# How large is the centre-to-edge potential drop in a copper seed if the suppressor kinetics are hysteretic?

**Question**

I am modelling copper plating on a wafer of diameter 300 mm. The seed has a uniform, constant sheet resistance, assumed to be $R_s=$ 0.4 Ω (per square). A continuous ring contact holds its rim, at $r=R$, at one potential. Everything is axisymmetric, and the solution next to the seed is an equipotential at each instant.

The bath contains a suppressor, and each point of the surface is either suppressed or active. With $\eta=\phi_{\rm sol}-\phi$ as the cathodic driving potential, where $\phi$ is the seed potential, my switching rule is:

- a point is active if $\eta\ge\eta_{\rm up}$;
- it is suppressed if $\eta\le\eta_{\rm dn}$, where $\eta_{\rm dn}<\eta_{\rm up}$;
- in between, it keeps its previous state.

The cathodic current density is $f_0(\eta)$ in the suppressed state and $f_1(\eta)$ in the active state. Neither function decreases with $\eta$, and $0\le f_0\le f_1$. The whole wafer starts suppressed. I don't know the two functions or the two thresholds.

What I do know is the total current, $I=$ 6 A, and the current density at the centre, $i_c=$ 50 A/m².

1. Between which limits does the drop $\Delta\phi=\phi(0)-\phi(R)$ lie?
2. What drop results if the centre is surrounded by an active ring, with flat branches $f_0=i_c$ and $f_1=i_a$, taking an assumed $i_a=$ 150 A/m²?
3. At the same total current, which sheet resistance keeps the drop within 0.05 V for every current distribution that does not decrease from centre to rim?

---

**Answer**

You can bound the drop without knowing the kinetic functions. Charge conservation gives the drop as an integral over the current density, and your switching rule fixes the direction in which that density varies.

## The drop as an integral

Count the cathodic current density $i(r)\ge0$ as positive when current passes from the solution into the seed. In the steady state, the current collected inside radius $r$ leaves outward through the circumference $2\pi r$. The sheet current density, in A/m, is therefore

$$K(r)=\frac{1}{r}\int_0^r i(r')\,r'\,dr' .$$

Ohm's law in the seed is $d\phi/dr=-R_sK$. Since $K\ge0$, the seed potential does not increase towards the rim. Let

$$\bar i(r)=\frac{2}{r^2}\int_0^r i(r')\,r'\,dr'$$

be the mean current density over the disc of radius $r$. Then $K=r\,\bar i(r)/2$, and

$$\Delta\phi=\frac{R_s}{2}\int_0^R r\,\bar i(r)\,dr. \tag{1}$$

Exchanging the order of integration gives an equivalent form:

$$\Delta\phi=R_s\int_0^R i(r)\,r\ln\frac{R}{r}\,dr. \tag{2}$$

## Why the current density cannot decrease outward

Take two radii $r_1<r_2$. Because $\phi$ does not increase outward and $\phi_{\rm sol}$ is the same at both points, $\eta(r_2)\ge\eta(r_1)$ at every instant.

Suppose the inner point is active now. It started suppressed, so at some earlier or present time it had $\eta\ge\eta_{\rm up}$, and since its last activation it has stayed above $\eta_{\rm dn}$. The outer point had at least the same $\eta$ throughout. It was therefore activated no later than that time, and it has not been switched back since. So an active inner point implies an active outer point.

The outer point thus has an equal or higher branch and an equal or higher $\eta$. Both changes can only raise the current density or leave it unchanged, so $i(r_2)\ge i(r_1)$. Hysteresis may put a jump in $i(r)$, but the jump is upward as you move outward.

## The two bounds

**Lower bound.** Every value of $i$ is at least $i_c=i(0)$, so $\bar i(r)\ge i_c$.

**Upper bound.** Split the wafer at radius $r$. No value inside exceeds any value outside, so the inner mean $\bar i(r)$ does not exceed the outer mean. The wafer average $i_{\rm avg}=I/(\pi R^2)$ is an area-weighted mean of these two, so $\bar i(r)\le i_{\rm avg}$.

Insert both inequalities into (1) and use $\int_0^R r\,dr=R^2/2$:

$$\boxed{\;\frac{i_cR_sR^2}{4}\;\le\;\Delta\phi\;\le\;\frac{i_{\rm avg}R_sR^2}{4}=\frac{I R_s}{4\pi}\;}$$

A uniform current density makes both inequalities equalities. The functions $f_0$ and $f_1$ and the thresholds do not appear. Any other kinetic law gives the same bounds, provided that its current density does not decrease from centre to rim.

The starting state matters here. If a different history left $i(r)$ non-increasing outward, the same comparison of means would reverse both inequalities.

## 1. Numbers for your wafer

The radius is $R=$ 0.150 m, so the average current density is

$i_{\rm avg}=I/(\pi R^2)=$ 84.9 A/m².

The lower limit is

¼ × (50 A/m²) × (0.4 Ω) × (0.150 m)² = **0.113 V**.

The upper limit is

(6 A) × (0.4 Ω) / (4π) = **0.191 V**.

The units agree: (A/m²) Ω m² = A Ω = V. The ratio of the upper limit to the lower one is $i_{\rm avg}/i_c=$ 1.70, so the bracket narrows as the centre current density approaches the average.

## 2. A suppressed centre with an active ring

Let the boundary between the two states lie at $r=a$, and define $x=a^2/R^2$. The total current fixes $x$:

$$i_{\rm avg}=x\,i_c+(1-x)\,i_a
\quad\Rightarrow\quad
x=\frac{i_a-i_{\rm avg}}{i_a-i_c}.$$

This gives $x=$ 0.651 and $a=R\sqrt{x}=$ 121 mm.

The state is compatible with your switching rule. Choose $\phi_{\rm sol}$ so that $\eta(a)=\eta_{\rm up}$. Points outside $a$ then lie above the activation threshold, while points inside lie below it and keep their initial suppressed state.

For the drop, treat the current as a uniform density $i_c$ plus an extra $i_a-i_c$ in the ring. The ring integral needed in (2) is

$$\int_a^R r\ln\frac{R}{r}\,dr
=\left[\frac{r^2}{2}\ln\frac{R}{r}+\frac{r^2}{4}\right]_a^R
=\frac{R^2}{4}\left(1-x+x\ln x\right).$$

Hence

$$\Delta\phi=\frac{R_sR^2}{4}\Big[i_c+(i_a-i_c)(1-x+x\ln x)\Big].$$

The bracket equals 56.9 A/m². Multiplying by $R_sR^2/4=$ 0.00225 Ω m² gives

$\Delta\phi=$ **0.128 V**,

which lies between the two limits found in part 1.

The plot below shows this two-state drop as the active current density $i_a$ varies, with $I=$ 6 A, $i_c=$ 50 A/m², $R_s=$ 0.4 Ω and the wafer diameter of 300 mm held fixed. The drop starts near the upper limit when $i_a$ is barely above $i_{\rm avg}$, and falls towards the lower limit as $i_a$ grows.

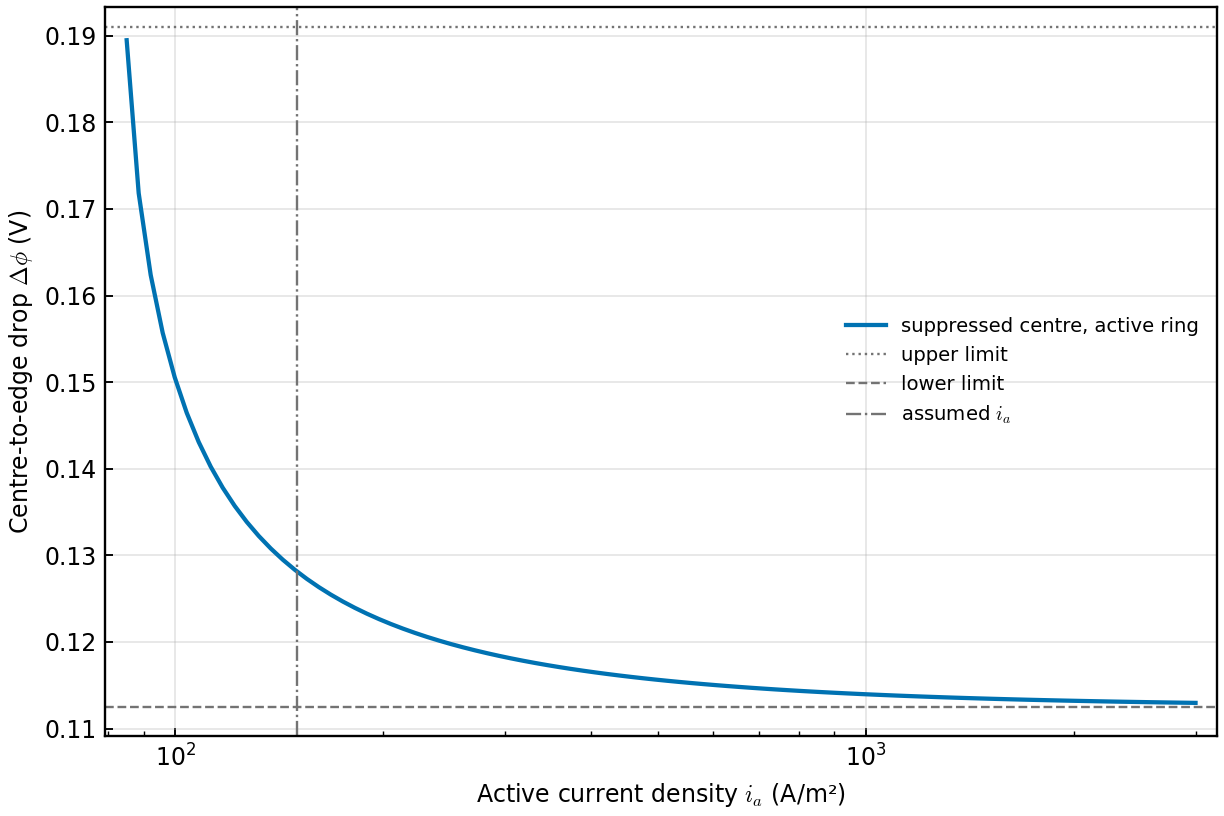

## 3. Sheet resistance for a given potential budget

Let $\Delta\phi_{\max}$ be the permitted drop. The upper bound stays within it if

$$R_s\le\frac{4\pi\,\Delta\phi_{\max}}{I}.$$

With your numbers, this is

4π × (0.05 V) / (6 A) = **0.105 Ω**.

This is the largest value that works for every non-decreasing distribution: a uniform current density belongs to that class and uses the whole budget at this $R_s$. The wafer radius cancels because the total current, not the average current density, is held fixed.